# Electrosorption valency of halide ions on a gold contact: two capacitors in series

A gold contact film with a (111) surface stands in an electrolyte that holds chloride, bromide or iodide. Each of these ions has charge number $z=-1$. An ion that adsorbs may pass part of its charge to the metal, and it also draws charge through the external wire by its mere position in the double layer. A model with two capacitors separates the two effects in closed form, and then shows that data for the charge and the electrochemical potential, taken by themselves, fix the combination of the two effects but not each effect separately.

Cover the text below each question until you have written down a prediction.

## 1. Conventions

Adsorption of an ion S with partial charge transfer is written

$$\mathrm{S}^{z}\;\rightarrow\;\mathrm{S}^{z+\lambda}_{\rm ads}+\lambda\,e^-(\text{metal}).$$

A positive $\lambda$ means that electrons enter the metal. All extensive quantities are taken per electrode area:

- $\Gamma$ is the adsorbed amount in moles.
- $Q$ is the positive charge supplied to the metal through the external wire.
- $\sigma$ is the free charge that resides on the metal.
- $E$ is the potential of the metal minus that of the solution, counted from its value at $Q=0$, $\Gamma=0$.
- $\mu$ is the electrochemical potential of $\mathrm{S}^z$ in the solution, whose electric potential is set to zero.

The supporting electrolyte is in excess. Here this means two premises: its ions have fixed electrochemical potentials, and the whole potential drop lies between the metal and the outer Helmholtz plane. The free energy $A$ of the interface in contact with this electrolyte then obeys

$$dA=E\,dQ+\mu\,d\Gamma .$$

The electrosorption valency is defined by

$$l=-\frac1F\left(\frac{\partial Q}{\partial\Gamma}\right)_E .$$

**Stop and predict.** Which derivative of $\mu$ equals $l$?

**Answer.** Subtract $QE$ from $A$ to make $E$ a variable:

$$d(A-QE)=-Q\,dE+\mu\,d\Gamma .$$

The mixed second derivatives agree, so

$$l=-\frac1F\left(\frac{\partial Q}{\partial\Gamma}\right)_E=\frac1F\left(\frac{\partial \mu}{\partial E}\right)_\Gamma .$$

This relation needs no picture of the layer. The model will supply both sides separately.

## 2. The smallest model

Take three parallel planes with laterally uniform charge:

| Plane | Position | Potential | Charge per area |
|---|---|---|---|
| metal | $0$ | $E$ | $\sigma$ |
| adsorbate | $x_1$ | $\phi_1$ | $q\Gamma$, with $q=(z+\lambda)F$ |
| outer Helmholtz plane | $x_2$ | $0$ | $-(\sigma+q\Gamma)$ |

The two gaps are capacitors with areal capacitances $c_1$ (inner) and $c_2$ (outer). The numbers $\lambda$, $c_1$ and $c_2$ do not depend on $E$ or $\Gamma$. Solvent dipoles that change on adsorption are left out until Section 7.

Gauss's law gives one equation for each gap:

$$c_1(E-\phi_1)=\sigma,\qquad c_2\phi_1=\sigma+q\Gamma .$$

**Stop and predict.** Hold $E$ fixed and add positive charge at the middle plane. Does the free metal charge $\sigma$ rise or fall, and by what fraction of the added charge?

**Answer.** Eliminating $\sigma$ gives the middle potential, and inserting it in the first equation gives $\sigma$:

$$\phi_1=gE+\frac{q\Gamma}{c_1+c_2},\qquad \sigma=C_HE-g\,q\Gamma,$$

$$g=\frac{c_1}{c_1+c_2},\qquad C_H=\frac{c_1c_2}{c_1+c_2}.$$

The free charge falls by the fraction $g$ of the added charge. The rest of the countercharge sits at the outer plane.

If both gaps have the same relative permittivity $\varepsilon$, then $c_1=\varepsilon\varepsilon_0/x_1$ and $c_2=\varepsilon\varepsilon_0/(x_2-x_1)$. Insertion gives

$$g=\frac{x_2-x_1}{x_2},\qquad C_H=\frac{\varepsilon\varepsilon_0}{x_2}.$$

So $g$ approaches 1 for an ion close to the metal and 0 for an ion close to the outer plane.

## 3. First route: count the charge in the wire

**Stop and predict.** The wire supplies $Q$, and adsorption delivers $\lambda\Gamma$ moles of electrons. What is $\sigma$ in terms of $Q$?

**Answer.** The delivered electrons carry the charge $-\lambda F\Gamma$, hence

$$\sigma=Q-\lambda F\Gamma .$$

Insert the result for $\sigma$ from Section 2:

$$Q=C_HE-\left[g(z+\lambda)-\lambda\right]F\Gamma .$$

Differentiation at fixed $E$ yields

$$\boxed{\,l=zg-\lambda(1-g)\,}$$

and the charge takes the compact form $Q=C_HE-lF\Gamma$.

Two limits show the content of the formula. Without charge transfer, $\lambda=0$ and $l=zg$: the current in the wire comes from position alone. With complete discharge, $\lambda=-z$ and $l=z$ for every $g$: a neutral particle at the middle plane induces no countercharge.

## 4. Second route: follow the energy

The field energy of the two capacitors is

$$U=\frac{\sigma^2}{2c_1}+\frac{(\sigma+q\Gamma)^2}{2c_2},\qquad \sigma=Q-\lambda F\Gamma .$$

Let $a(\Gamma)$ collect the contributions that depend on $\Gamma$ but not on $Q$, such as bonding and configurational entropy. Then $A=U+a$.

**Stop and predict.** An ion is brought to potential $\phi_1$, and $\lambda$ electrons are brought to potential $E$. Which two electrical terms will appear in $\mu$?

**Answer.** The derivative of $A$ with respect to $\Gamma$ at fixed $Q$ is

$$\mu=a'(\Gamma)+q\phi_1-\lambda FE .$$

The first electrical term is the work on the partly charged ion, and the second is the work on the transferred electrons. Insert $\phi_1$:

$$\mu=a'(\Gamma)+F\left[g(z+\lambda)-\lambda\right]E+\frac{q^2\Gamma}{c_1+c_2}.$$

The bracket is $l$ again. The model therefore satisfies $(\partial\mu/\partial E)_\Gamma=Fl$, in agreement with the general relation of Section 1.

## 5. Numbers for three model ions

The following layer is a model, and its results are not properties of a particular halide on gold. Its assumed parameters are $x_2=$ 0.5 nm and $\varepsilon=$ 10, which give $C_H=$ 0.177 F/m². Three model anions A, B and C have $z=-1$ and the assumed values of $\lambda$ and $x_1$ in the table.

The conditions are $E=$ 0.2 V and $\Gamma=$ 2 × 10⁻⁶ mol/m², so that $F\Gamma=$ 0.193 C/m².

**Stop and predict.** Ion C has given up more charge than ion A, but it sits farther from the metal. Before reading the table, use the boxed formula to decide which ion has the more negative $l$.

| Quantity | A | B | C |
|---|---|---|---|
| $\lambda$ | 0.2 | 0.4 | 0.6 |
| $x_1$ (nm) | 0.15 | 0.2 | 0.3 |
| $g$ | 0.700 | 0.600 | 0.400 |
| $\sigma$ (C/m²) | 0.143 | 0.105 | 0.0663 |
| $Q$ (C/m²) | 0.182 | 0.182 | 0.182 |
| $l$ | −0.760 | −0.760 | −0.760 |

**Answer.** Neither: the three valencies are equal. The free charge $\sigma$ decreases from A to C, while the wire charge $Q$ is the same in all three columns.

The definition can also be applied as a measurement would apply it. Keep $E$ fixed and double $\Gamma$ for ion A. The wire charge goes from 0.182 to 0.329 C/m². Minus this change, divided by $F$ times the added amount, is −0.760, the value in the table.

## 6. The surface dipole

Now look for a quantity that describes the adsorbed ion together with its countercharge on the metal. Choose the state in which the outer plane carries no charge, so that metal and adsorbate are neutral as a whole:

$$\sigma+q\Gamma=Q+zF\Gamma=0 .$$

Define the effective dipole moment $p$ per ion, positive when it points from the metal to the solution. A layer of such dipoles lowers the metal potential relative to the solution:

$$E=-\frac{N_A\Gamma\,p}{\varepsilon_0}.$$

This definition assigns the whole potential shift to $p$, so $p$ already includes the screening by the layer.

**Stop and predict.** Use $Q=C_HE-lF\Gamma$ to express $p$ by $z$, $l$ and $C_H$.

**Answer.** Put $Q=-zF\Gamma$ and solve for the potential:

$$E=-\frac{(z-l)F\Gamma}{C_H}.$$

With $F=N_Ae$, comparison with the definition gives

$$\boxed{\,p=\frac{e\,\varepsilon_0\,(z-l)}{C_H}\,}$$

The derivation used constant $C_H$ and $l$, and no value of $\lambda$ or $g$.

The model explains what this dipole is. From the formula for $l$,

$$z-l=(z+\lambda)(1-g),$$

and since $(1-g)/C_H=1/c_1$,

$$p=\frac{(z+\lambda)e\,\varepsilon_0}{c_1}=\frac{(z+\lambda)e\,x_1}{\varepsilon}.$$

The last form holds for equal permittivities. It is the charge left on the ion times its distance from the metal, divided by the permittivity of the gap. The outer gap has dropped out because it holds no field in the neutral state.

For A, B and C the moment is −0.576, −0.576 and −0.576 D (debye). The negative sign means that the dipole points toward the metal. At the chosen $\Gamma$, the neutral state of ion A lies at $E=$ 0.262 V.

## 7. What can be separated, and what cannot

**Stop and predict.** Suppose you know $Q$ and $\mu$ at every $E$ and $\Gamma$, but have no separate knowledge of $a(\Gamma)$. Can you tell ion A from ion C?

**Answer.** No. The charge $Q=C_HE-lF\Gamma$ contains the two constants $C_H$ and $l$, which A and C share. The potential $\mu$ has the form

$$\mu=FlE+b(\Gamma),\qquad b(\Gamma)=a'(\Gamma)+\frac{q^2\Gamma}{c_1+c_2}.$$

The last term does differ. At the chosen $\Gamma$ it is 14.1 kJ/mol for A, 9.08 kJ/mol for B and 4.04 kJ/mol for C. But a suitable change of the unknown $a'(\Gamma)$ cancels the difference, and then the two functions $Q$ and $\mu$ coincide for all three ions.

The data therefore fix $C_H$ and $l$, and with them $p$. They leave a whole curve of pairs:

$$\lambda=\frac{zg-l}{1-g}.$$

Separate knowledge of $a(\Gamma)$ would remove the freedom when $z\neq l$, because

$$\frac{q^2\Gamma}{c_1+c_2}=\frac{F^2(z-l)^2\,\Gamma}{C_H}\,\frac{g}{1-g}$$

then determines $g$.

**Stop and predict.** If you accept the premise $0\le\lambda\le1$, what does the common valency of the three ions say about $\lambda$?

**Answer.** Along the curve,

$$\frac{d\lambda}{dg}=\frac{z-l}{(1-g)^2},$$

which is negative here. So $\lambda$ falls from $-l$ at $g\to0$ to zero at $g=l/z$. The valency restricts $\lambda$ to the interval from 0 up to 0.760, and goes no further. Reading $-l$ as the transferred charge would pick one end of this interval.

Which pairs of $g$ and $\lambda$ are compatible with the common valency of the three ions? The plot shows $\lambda=(zg-l)/(1-g)$ without solvent terms, with $z=-1$ and $l=$ −0.760 held fixed. Ions A, B and C are three points on one falling curve, which ends at $\lambda=0$ where $g=$ 0.760.

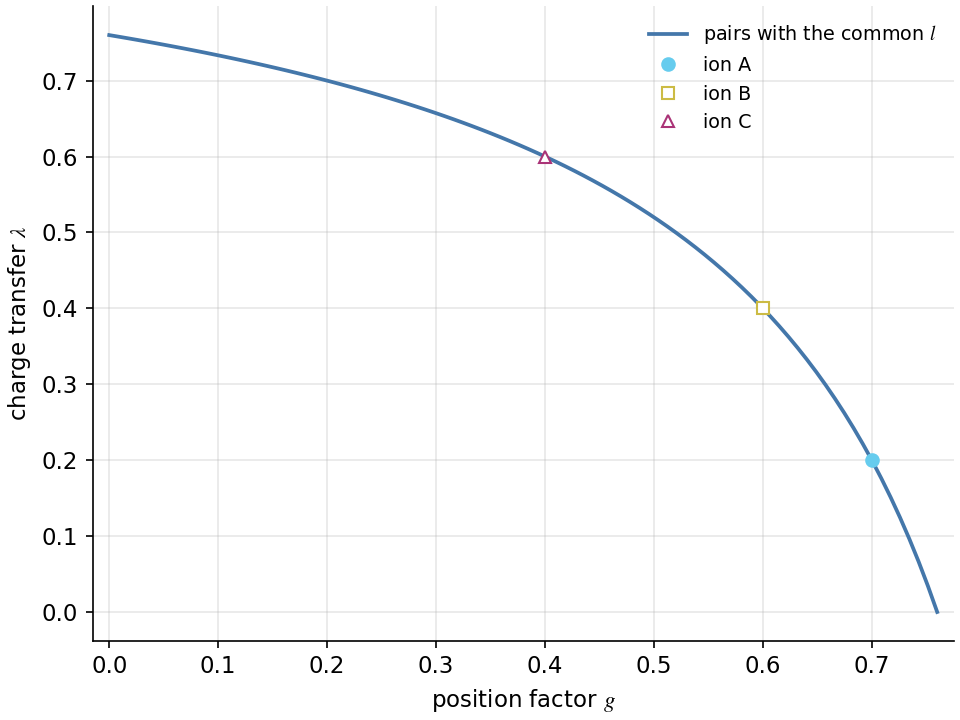

**Solvent dipoles.** Let each adsorbed ion also change the outward dipole moment of the solvent layer by $d$. Here $d$ is an effective moment, with screening included, and does not depend on $Q$ or $\Gamma$. At fixed $Q$ the potential gains the term $-N_A\Gamma d/\varepsilon_0$:

$$E=\frac{Q+\left[zg-\lambda(1-g)\right]F\Gamma}{C_H}-\frac{N_A\Gamma d}{\varepsilon_0}.$$

Solving for $Q$ and differentiating at fixed $E$ gives

$$l=zg-\lambda(1-g)-\frac{C_H\,d}{e\,\varepsilon_0}.$$

**Stop and predict.** What happens to $p=e\varepsilon_0(z-l)/C_H$?

**Answer.** It becomes the sum of the two moments:

$$p=\frac{(z+\lambda)e\,\varepsilon_0}{c_1}+d .$$

For an assumed $d=$ 0.2 D, ion A changes from $l=$ −0.760 to −0.843, and from $p=$ −0.576 D to −0.376 D. The boxed formula for $p$ keeps its form, but the measured moment now mixes ion and solvent.

## 8. Model and general statement side by side

| General statement | Two-capacitor model |
|---|---|
| $-(\partial Q/\partial\Gamma)_E/F=l$ | $zg-\lambda(1-g)$, from the charge count |
| $(\partial\mu/\partial E)_\Gamma/F=l$ | $zg-\lambda(1-g)$, from the field energy |
| $p=e\varepsilon_0(z-l)/C_H$ (for constant $C_H$ and $l$) | $(z+\lambda)e\varepsilon_0/c_1$, from the inner gap |

The model column holds for uniform planes, constant $\lambda$, $c_1$ and $c_2$, no solvent contribution, and no potential drop beyond the outer plane.

## 9. Two problems

**Problem 1.** A halide ion is completely discharged on adsorption. Find $l$ and $p$ without solvent terms.

**Solution.** Complete discharge means $\lambda=1$. Then $l=-g-(1-g)=-1$ for every $g$, and $z-l=0$ gives $p=0$.

**Problem 2.** In a layer with the same $C_H$, a made-up record at fixed $E$ shows that the wire charge rises by 0.1 C/m² while $\Gamma$ rises by 1.2 × 10⁻⁶ mol/m². The ion has $z=-1$. Find $l$, $p$ and the range of $\lambda$, with $0\le\lambda\le1$ and no solvent terms.

**Solution.** The definition gives $l=-\Delta Q/(F\,\Delta\Gamma)=$ −0.864. The dipole formula gives $p=$ −0.327 D. Since $z-l$ is negative, the argument of Section 7 applies, and $\lambda$ lies between 0 and 0.864.